# Reading a contact factor from an outward integration

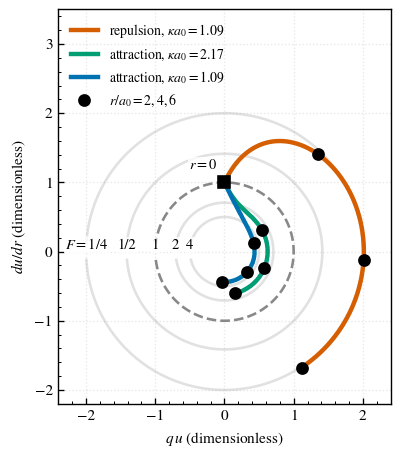

**Problem.** An electron at the Fermi surface of aluminium meets a positron. In a two-body model with a screened Coulomb potential, find $F$, the electron density at the positron relative to the density without interaction. How do the screening constant $\kappa$ and the stopping distance affect it?

**Method.** Let $r$ be the separation, $a_0$ the Bohr radius, $q$ the relative wave number and $u/r$ the s-wave. Start at $r=0$ with $u=0$, $du/dr=1$, and integrate

$$u''=-\left(q^2\pm\frac{e^{-\kappa r}}{a_0r}\right)u,$$

with plus for attraction. Beyond the potential, $u=C\sin(qr+\delta)$, so the plotted point moves on a circle of radius $R=qC$. Without interaction, $R=1$ throughout. Every run has the same contact value, so rescaling the outer waves to equal amplitude gives

$$F=\frac{1}{R^2}.$$

A small final circle therefore means a large density at contact.

**Step 1: aluminium's screening.** Take the blue curve. Its last dot lies almost straight below the centre, so the vertical axis gives the radius directly: $R\approx0.44$ and $F\approx1/0.44^2\approx5$.

**Step 2: double $\kappa$.** Read both coordinates of the last green dot and add their squares. You should find $R^2\approx0.38$, hence $F\approx2.6$. Shortening the range of the attraction has roughly halved the contact density.

**Step 3: test the stopping distance.** Use the orange curve, a control run with the sign of the force reversed. Stopping at its first dot, near $(1.35,\,1.40)$, gives

$$F\approx\frac{1}{1.35^2+1.40^2}\approx0.26.$$

Now find the labelled circle on which the next two dots lie: it gives the settled answer. Between those dots the wave's phase still advances, but $R$ hardly changes. That is the stopping test: extend the integration until the radius, not the point, stands still.

**Result.** These factors belong to one electron energy in a two-body model; they are not the enhancement of the whole metal.